# How do I convert between the rhombohedral and hexagonal cells of a lattice, and when is that lattice cubic?

## Question

An exercise gives bismuth a rhombohedral lattice and then specifies it by hexagonal parameters, $a_H$ = 4.55 Å and $c_H$ = 11.86 Å. I am asked for the edge $a_R$ and the angle $\alpha$ of the primitive rhombohedron in the obverse setting.

How do the conversion formulas follow from the basis vectors, and why does the hexagonal cell have three times the volume? Where does the rule $-h+k+l=3n$ come from? It seems to say that the $(001)$ planes do not exist, although the lattice is built of layers perpendicular to the $c$ axis. Finally, for which values of $c_H/a_H$ is the lattice cubic, and how far is my cell from one of them?

## Answer

The two bases are connected by an integer matrix of determinant 3. Applied to scalar products, this matrix gives the cell parameters. Applied to coordinates, it gives the centring points, and applied to reciprocal-lattice indices, it gives the rule you quote.

### 1. Premises and conventions

**The lattice.** A rhombohedral lattice is the set of vectors

$$\mathbf t=n_1\mathbf a_1+n_2\mathbf a_2+n_3\mathbf a_3$$

with integer $n_1,n_2,n_3$. The three basis vectors are linearly independent and right-handed. They have the same length $a_R$, and each pair encloses the same angle $\alpha$. I abbreviate $x=\cos\alpha$. The word "cubic" below refers to this lattice of translations, whatever atoms are attached to its points.

**The metric.** The metric matrix $G$ of a basis holds the scalar products of its vectors. If $M$ has the Cartesian components of the basis vectors as its columns, then $G=M^{\mathsf T}M$. The cell volume is $V=\det M$ for a right-handed basis, so $V^2=\det G$.

**The obverse setting.** The hexagonal basis is defined by

$$\mathbf A=\mathbf a_1-\mathbf a_2,\qquad \mathbf B=\mathbf a_2-\mathbf a_3,\qquad \mathbf C=\mathbf a_1+\mathbf a_2+\mathbf a_3. \tag{1}$$

With the basis vectors written in a row, this reads

$$(\mathbf A,\mathbf B,\mathbf C)=(\mathbf a_1,\mathbf a_2,\mathbf a_3)\,P,\qquad P=\begin{pmatrix}1&0&1\\-1&1&1\\0&-1&1\end{pmatrix}.$$

I write $a_H=|\mathbf A|$, $c_H=|\mathbf C|$ and $\eta=c_H/a_H$.

**Reciprocal space.** No factor $2\pi$ is included in reciprocal vectors. A vector $\mathbf g$ belongs to the reciprocal lattice when $\mathbf g\cdot\mathbf t$ is an integer for every lattice vector $\mathbf t$. Its indices in a given basis are its scalar products with the direct basis vectors: $p_i=\mathbf g\cdot\mathbf a_i$ on rhombohedral axes, and $h=\mathbf g\cdot\mathbf A$, $k=\mathbf g\cdot\mathbf B$, $l=\mathbf g\cdot\mathbf C$ on hexagonal axes. A bar over an index is a minus sign.

### 2. The primitive rhombohedron

By the first premise, $\mathbf a_i\cdot\mathbf a_i=a_R^2$ and $\mathbf a_i\cdot\mathbf a_j=a_R^2x$ for $i\ne j$. Hence

$$G_R=a_R^2\begin{pmatrix}1&x&x\\x&1&x\\x&x&1\end{pmatrix}.$$

The column $(1,1,1)^{\mathsf T}$ is an eigenvector with eigenvalue $a_R^2(1+2x)$. Any column whose entries sum to zero is an eigenvector with eigenvalue $a_R^2(1-x)$, and such columns form a plane, so this eigenvalue occurs twice. The determinant is the product of the three eigenvalues, which gives

$$V_R=a_R^3\,(1-x)\sqrt{1+2x}. \tag{2}$$

A real symmetric matrix is the metric of three independent vectors if and only if it is positive definite. Here that requires $-\tfrac12<x<1$, or

$$0<\alpha<120^\circ .$$

This is the range of validity of everything that follows. At the lower limit the three vectors become parallel, and at the upper limit they become coplanar.

Now consider the linear map $\mathbf a_1\to\mathbf a_2\to\mathbf a_3\to\mathbf a_1$. It takes the lattice into itself and leaves $G_R$ unchanged, so it is an orthogonal symmetry of the lattice. A cyclic permutation of three vectors has determinant $+1$, so the map is a rotation. Its cube is the identity, and it leaves $\mathbf C$ fixed. It is therefore a threefold rotation about $\mathbf C$.

### 3. From rhombohedral to hexagonal parameters

Expand the scalar products of the vectors (1). For the first two,

$$\mathbf A\cdot\mathbf A=\mathbf B\cdot\mathbf B=a_R^2(1-2x+1)=2a_R^2(1-x),$$

$$\mathbf A\cdot\mathbf B=\mathbf a_1\cdot\mathbf a_2-\mathbf a_1\cdot\mathbf a_3-\mathbf a_2\cdot\mathbf a_2+\mathbf a_2\cdot\mathbf a_3=-a_R^2(1-x).$$

So $\mathbf A$ and $\mathbf B$ have equal lengths, and the cosine of the angle between them is $-\tfrac12$. That angle is 120° for every allowed $\alpha$.

Each $\mathbf a_i$ has the same scalar product with $\mathbf C$, namely $a_R^2(1+2x)$. Differences of the $\mathbf a_i$ are therefore perpendicular to $\mathbf C$, while their sum gives three times that product:

$$\mathbf A\cdot\mathbf C=\mathbf B\cdot\mathbf C=0,\qquad \mathbf C\cdot\mathbf C=3a_R^2(1+2x).$$

The new metric thus has the hexagonal form,

$$G_H=P^{\mathsf T}G_RP=\begin{pmatrix}a_H^2&-\tfrac12a_H^2&0\\-\tfrac12a_H^2&a_H^2&0\\0&0&c_H^2\end{pmatrix},$$

with

$$a_H^2=2a_R^2(1-x),\qquad c_H^2=3a_R^2(1+2x). \tag{3}$$

Use $1-\cos\alpha=2\sin^2(\alpha/2)$ and take positive roots:

$$\boxed{\;a_H=2a_R\sin\frac{\alpha}{2},\qquad c_H=a_R\sqrt{3(1+2\cos\alpha)}\;} \tag{4}$$

By (1), $a_H$ is the face diagonal of the rhombohedron that lies opposite the angle $\alpha$, and $c_H$ is its body diagonal along the threefold axis.

### 4. From hexagonal to rhombohedral parameters

Equations (3) are linear in $a_R^2$ and $a_R^2x$. One combination removes $x$, and another isolates it:

$$3a_H^2+c_H^2=a_R^2(6-6x+3+6x)=9a_R^2,$$

$$c_H^2-\tfrac32a_H^2=a_R^2(3+6x-3+3x)=9a_R^2x.$$

The first gives the edge, and the quotient of the two gives the angle:

$$\boxed{\;a_R=\frac13\sqrt{3a_H^2+c_H^2},\qquad \cos\alpha=\frac{2\eta^2-3}{2(\eta^2+3)}\;} \tag{5}$$

Inserting this $a_R$ in (4) gives the equivalent form $\sin(\alpha/2)=3/\bigl(2\sqrt{3+\eta^2}\bigr)$.

The ratio of the two equations (3) is

$$\eta^2=\frac{3(1+2x)}{2(1-x)},\qquad \frac{d(\eta^2)}{dx}=\frac{9}{2(1-x)^2}>0. \tag{6}$$

As $x$ rises from $-\tfrac12$ to $1$, $\eta$ rises from zero to infinity. The axial ratio is therefore a strictly decreasing function of $\alpha$, and every positive pair $(a_H,c_H)$ belongs to one and only one allowed pair $(a_R,\alpha)$.

### 5. Volume and centring points

Expansion along the first row gives $\det P=1\cdot(1+1)+1\cdot(1-0)=3$. The Cartesian matrices of the two bases obey $M_H=M_RP$, so the hexagonal basis is right-handed too, and

$$\boxed{\;V_H=3V_R\;} \tag{7}$$

The same result follows from the parameters. The hexagonal cell has base area $\tfrac{\sqrt3}{2}a_H^2$ and height $c_H$, and with (3)

$$V_H=\frac{\sqrt3}{2}a_H^2c_H=3a_R^3(1-x)\sqrt{1+2x},$$

which is three times (2).

The primitive cell contains one lattice point, so the hexagonal cell contains three. To locate them, invert $P$:

$$P^{-1}=\frac13\begin{pmatrix}2&-1&-1\\1&1&-2\\1&1&1\end{pmatrix}.$$

Its columns express the rhombohedral vectors on hexagonal axes:

$$\mathbf a_1=\frac{2\mathbf A+\mathbf B+\mathbf C}{3},\qquad \mathbf a_2=\frac{-\mathbf A+\mathbf B+\mathbf C}{3},\qquad \mathbf a_3=\frac{-\mathbf A-2\mathbf B+\mathbf C}{3}. \tag{8}$$

Substitute these in a general lattice vector and write it as $\mathbf t=u\mathbf A+v\mathbf B+w\mathbf C$. With $s=n_1+n_2+n_3$, the coordinates are

$$u=n_1-\frac s3,\qquad v=\frac s3-n_3,\qquad w=\frac s3. \tag{9}$$

Their fractional parts are fixed by the remainder of $s$ on division by 3. The remainders 0, 1 and 2 give, in this order,

$$(0,0,0),\qquad \left(\tfrac23,\tfrac13,\tfrac13\right),\qquad \left(\tfrac13,\tfrac23,\tfrac23\right). \tag{10}$$

These are the three lattice points of the obverse cell.

Equation (9) also describes the layers. The points with a given $s$ lie in a plane at height $s\,c_H/3$, where they form a triangular net of side $a_H$. Adding $\mathbf a_1$ carries each layer into the next, with a sideways shift $(2\mathbf A+\mathbf B)/3$ of length $a_H/\sqrt3$. Three such shifts add up to a translation of the net, so the stacking repeats after three layers.

### 6. The index condition

Take the scalar product of $\mathbf g$ with (1):

$$h=p_1-p_2,\qquad k=p_2-p_3,\qquad l=p_1+p_2+p_3. \tag{11}$$

The scalar product with (8) gives the inverse:

$$p_1=\frac{2h+k+l}{3},\qquad p_2=\frac{-h+k+l}{3},\qquad p_3=\frac{-h-2k+l}{3}. \tag{12}$$

Since the $\mathbf a_i$ generate the lattice, $\mathbf g$ is a reciprocal-lattice vector if and only if all three $p_i$ are integers.

Suppose they are. Then $h,k,l$ are integers by (11), and $-h+k+l=3p_2$ is a multiple of 3.

Conversely, suppose that $h,k,l$ are integers with $-h+k+l=3n$. Then $p_2=n$ is an integer, and so are $p_1=n+h$ and $p_3=n-k$.

The condition is thus necessary and sufficient. Integer hexagonal indices denote a reciprocal-lattice vector if and only if

$$\boxed{\;-h+k+l=3n,\qquad n\in\mathbb Z\;} \tag{13}$$

and the integer $n$ is the second rhombohedral index. For fixed $h$ and $k$, one value of $l$ in three passes.

**The same rule in diffraction.** In the kinematic approximation the structure factor is the integral of the scattering density times $e^{2\pi i\,\mathbf g\cdot\mathbf r}$ over a cell. Let the density have the periodicity of the lattice, and let $h,k,l$ be integers. The integrand is then periodic under $\mathbf A$, $\mathbf B$ and $\mathbf C$, so the hexagonal cell can be replaced by three primitive cells placed at the points (10). The three integrals differ by the phases of those displacements, and their sum is the integral over one primitive cell multiplied by

$$S=1+e^{2\pi i(2h+k+l)/3}+e^{2\pi i(h+2k+2l)/3}.$$

Put $m=-h+k+l$ and $\omega=e^{2\pi i/3}$. Because $2h+k+l=m+3h$ and $h+2k+2l=2m+3h$,

$$S=1+\omega^m+\omega^{2m}.$$

If 3 divides $m$, each term is 1 and $S=3$. Otherwise the geometric sum is $(1-\omega^{3m})/(1-\omega^m)=0$. Reflections that violate (13) therefore vanish for any scattering density with this periodicity.

**Dependence on the setting.** The reverse setting uses the axes $-\mathbf A$, $-\mathbf B$, $\mathbf C$, which are the obverse axes turned by half a revolution about $\mathbf C$. The metric is unchanged, so (4), (5) and (7) still hold. The coordinates $u,v$ and the indices $h,k$ change sign. The centring points become $\left(\tfrac13,\tfrac23,\tfrac13\right)$ and $\left(\tfrac23,\tfrac13,\tfrac23\right)$, and the rule becomes $h-k+l=3n$.

### 7. Lattice planes and their spacings

A nonzero reciprocal-lattice vector defines the planes $\mathbf g\cdot\mathbf r=\text{integer}$, which are a distance $d=1/|\mathbf g|$ apart. On lattice points,

$$\mathbf g\cdot\mathbf t=p_1n_1+p_2n_2+p_3n_3.$$

By Bézout's identity this expression takes as its values the multiples of the greatest common divisor of the $p_i$. Every one of the planes contains lattice points if and only if that divisor is 1, that is, if $\mathbf g$ is the shortest reciprocal-lattice vector in its direction.

Now specify an orientation by hexagonal integers $(hkl)$ with no common factor. A multiple $j(h,k,l)$ has integer entries when $j$ is an integer, and it satisfies (13) when 3 divides $jm$. The smallest positive choice is $j=1$ if 3 divides $m$, and $j=3$ otherwise.

This settles your question about $(001)$. Planes of that orientation exist, but $m=1$, so the family of lattice planes carries the indices $(003)$. By (12) it is the rhombohedral $(111)$ family, and its spacing $c_H/3$ is the layer distance found in section 5.

For a general spacing, let $\xi$ be the column of components of $\mathbf g$ in a direct basis. The column of its indices is then $G\xi$, so $|\mathbf g|^2=\xi^{\mathsf T}G\xi$ equals the quadratic form of $G^{-1}$ in the indices. On hexagonal axes,

$$G_H^{-1}=\begin{pmatrix}\frac{4}{3a_H^2}&\frac{2}{3a_H^2}&0\\ \frac{2}{3a_H^2}&\frac{4}{3a_H^2}&0\\ 0&0&\frac{1}{c_H^2}\end{pmatrix},$$

and therefore

$$\frac1{d_{hkl}^2}=\frac{4(h^2+hk+k^2)}{3a_H^2}+\frac{l^2}{c_H^2}. \tag{14}$$

### 8. The three cubic cases

Two bases with the same metric are related by an orthogonal map, because the linear map from one to the other preserves all scalar products. To show that a rhombohedral lattice is cubic, it is therefore enough to find a primitive basis of a cubic lattice with the same $a_R$ and $\alpha$. Let $a_c$ be the cube edge, and take Cartesian axes along the cube edges.

**Face-centred cubic, cF.** Choose

$$\mathbf a_1=\tfrac{a_c}{2}(0,1,1),\qquad \mathbf a_2=\tfrac{a_c}{2}(1,0,1),\qquad \mathbf a_3=\tfrac{a_c}{2}(1,1,0).$$

These vectors are the three face centres. They also generate the cube edges, since $-\mathbf a_1+\mathbf a_2+\mathbf a_3=a_c(1,0,0)$ and cyclically, so they generate the whole cF lattice. Here $a_R^2=a_c^2/2$ and $\mathbf a_i\cdot\mathbf a_j=a_c^2/4$ for $i\ne j$. Thus $x=\tfrac12$, and (6) gives $\eta^2=6$.

**Primitive cubic, cP.** Choose the three cube edges. Then $a_R=a_c$ and $x=0$, and (6) gives $\eta^2=\tfrac32$.

**Body-centred cubic, cI.** Choose

$$\mathbf a_1=\tfrac{a_c}{2}(-1,1,1),\qquad \mathbf a_2=\tfrac{a_c}{2}(1,-1,1),\qquad \mathbf a_3=\tfrac{a_c}{2}(1,1,-1).$$

Each vector ends at the centre of a cube. They generate the cube edges through $\mathbf a_2+\mathbf a_3=a_c(1,0,0)$ and cyclically, so they generate the whole cI lattice. Here $a_R^2=3a_c^2/4$ and $\mathbf a_i\cdot\mathbf a_j=-a_c^2/4$ for $i\ne j$. Thus $x=-\tfrac13$, and (6) gives $\eta^2=\tfrac38$.

Equations (2) and (3) supply the remaining entries:

| Lattice | $\alpha$ | $c_H/a_H$ | $a_R$ | $a_H$ | $c_H$ | $V_R$ |
|---|---|---|---|---|---|---|
| cF | 60° | $\sqrt6$ | $a_c/\sqrt2$ | $a_c/\sqrt2$ | $\sqrt3\,a_c$ | $a_c^3/4$ |
| cP | 90° | $\sqrt{3/2}$ | $a_c$ | $\sqrt2\,a_c$ | $\sqrt3\,a_c$ | $a_c^3$ |
| cI | 109.47° | $\sqrt{3/8}$ | $\sqrt3\,a_c/2$ | $\sqrt2\,a_c$ | $\sqrt3\,a_c/2$ | $a_c^3/2$ |

**There is no fourth case.** The lattice and its threefold axis determine $a_H$ and $c_H$ without reference to a basis, as (9) shows.

A lattice vector perpendicular to the axis has $s=0$, so $u$ and $v$ are integers. Its squared length is $a_H^2(u^2-uv+v^2)$, and the bracket is a positive integer unless $u=v=0$. Hence $a_H$ is the length of the shortest lattice vector perpendicular to the axis.

A lattice vector along the axis has $u=v=0$, so $w=n_1$ is an integer. Hence $c_H$ is the length of the shortest lattice vector along the axis.

By the Bravais classification a cubic lattice is cF, cP or cI. Its threefold axes are the four body diagonals of the cube, which are equivalent under its point group. If the rhombohedral lattice is cubic, $\mathbf C$ must lie along one of them. Each cubic type therefore has a single value of $\eta$, the one in the table, and by (6) a single value of $\alpha$.

**Distance from cF.** By (8), multiplying $\mathbf C$ by a factor at fixed $\mathbf A$ and $\mathbf B$ stretches the whole lattice uniformly along the axis. Any rhombohedral lattice is thus the cF lattice of the same $a_H$, stretched along a body diagonal by

$$\lambda=\frac{\eta}{\sqrt6}. \tag{15}$$

The stretch separates spacings that coincide in cF. From (14),

$$\frac1{d_{101}^2}-\frac1{d_{003}^2}=\frac{4}{3a_H^2}\left(1-\frac1{\lambda^2}\right),\qquad \frac1{d_{110}^2}-\frac1{d_{104}^2}=\frac{8}{3a_H^2}\left(1-\frac1{\lambda^2}\right). \tag{16}$$

Both differences vanish at $\lambda=1$ and are positive for $\lambda>1$.

### 9. Numerical illustration: bismuth

The first column of numbers below uses the data of your exercise. The second uses compiled low-temperature values for bismuth (Cucka–Barrett, listed by Arnaud 2016). The edge and angle come from (5). The volume $V_R$ comes from (2) and $V_H$ from $\tfrac{\sqrt3}{2}a_H^2c_H$, and their ratio is 3, as (7) requires.

| Quantity | Exercise | Compiled, low temperature |
|---|---|---|
| $a_H$ (Å) | 4.55 | 4.533 |
| $c_H$ (Å) | 11.86 | 11.796 |
| $\eta=c_H/a_H$ | 2.607 | 2.602 |
| $a_R$ (Å) | 4.747 | 4.723 |
| $\alpha$ (degrees) | 57.28 | 57.35 |
| $V_R$ (Å³) | 70.88 | 69.97 |
| $V_H$ (Å³) | 212.6 | 209.9 |
| $\lambda$ | 1.064 | 1.062 |

In both columns $\eta$ exceeds the cF value $\sqrt6$ = 2.449, so $\alpha$ is below 60° and cF is the nearest of the three cubic cases.

Where does your cell lie among the cubic cases? The plot shows $\alpha$ from (5), which depends on $\eta$ alone and falls steadily from its limit of 120°, passing from left to right through the marked points cI at 109.47°, cP at 90° and cF at 60°. The vertical line is the bismuth cell of your exercise, $\eta$ = 2.607, which meets the curve just beyond cF, at $\alpha$ = 57.28°.

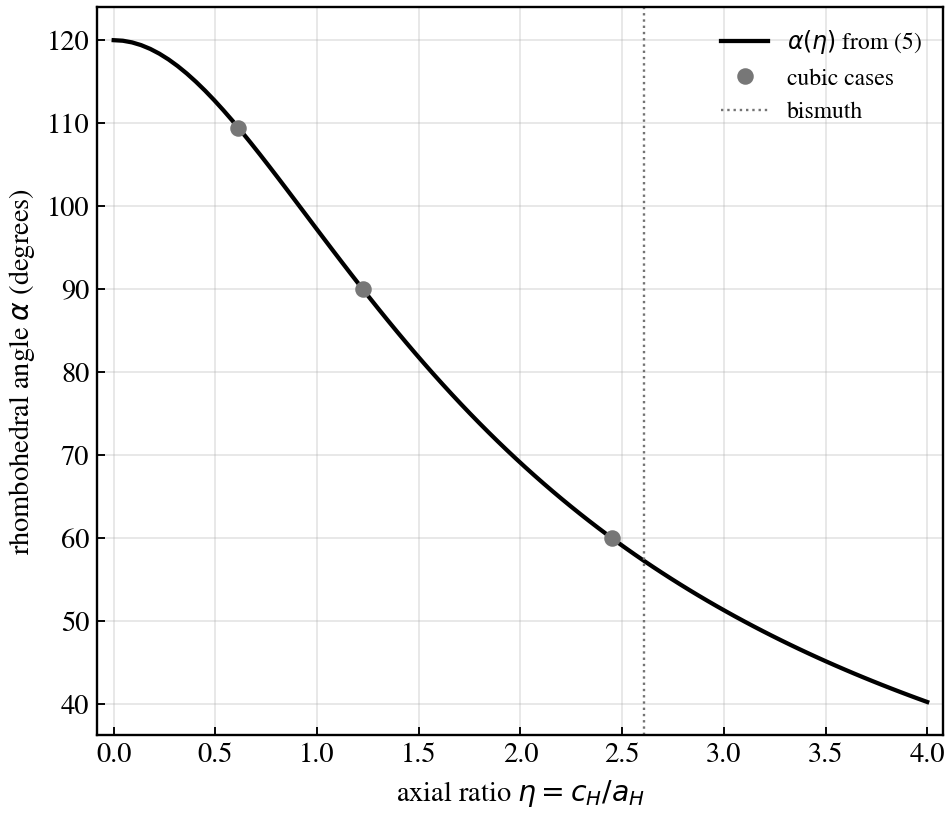

For the cell of your exercise, (12) and (14) give the following families of lattice planes. All five satisfy (13). The last column is the spacing in the cF lattice of the same $a_H$.

| Hexagonal $(hkl)$ | $-h+k+l$ | Rhombohedral $(p_1p_2p_3)$ | $d$ (Å) | $d$ at $\lambda=1$ (Å) |
|---|---|---|---|---|
| $(003)$ | 3 | $(111)$ | 3.953 | 3.715 |
| $(101)$ | 0 | $(100)$ | 3.739 | 3.715 |
| $(012)$ | 3 | $(110)$ | 3.282 | 3.217 |
| $(104)$ | 3 | $(211)$ | 2.369 | 2.275 |
| $(110)$ | 0 | $(10\bar1)$ | 2.275 | 2.275 |

The pairs that coincide in cF are split, with $d_{003}>d_{101}$ and $d_{104}>d_{110}$, as (16) requires for $\lambda>1$.

The primitive cell you were asked for has **$a_R$ = 4.747 Å and $\alpha$ = 57.28°**. Its lattice is a face-centred cubic lattice of cube edge $\sqrt2\,a_H$ = 6.435 Å, stretched by 6.4 % along one body diagonal.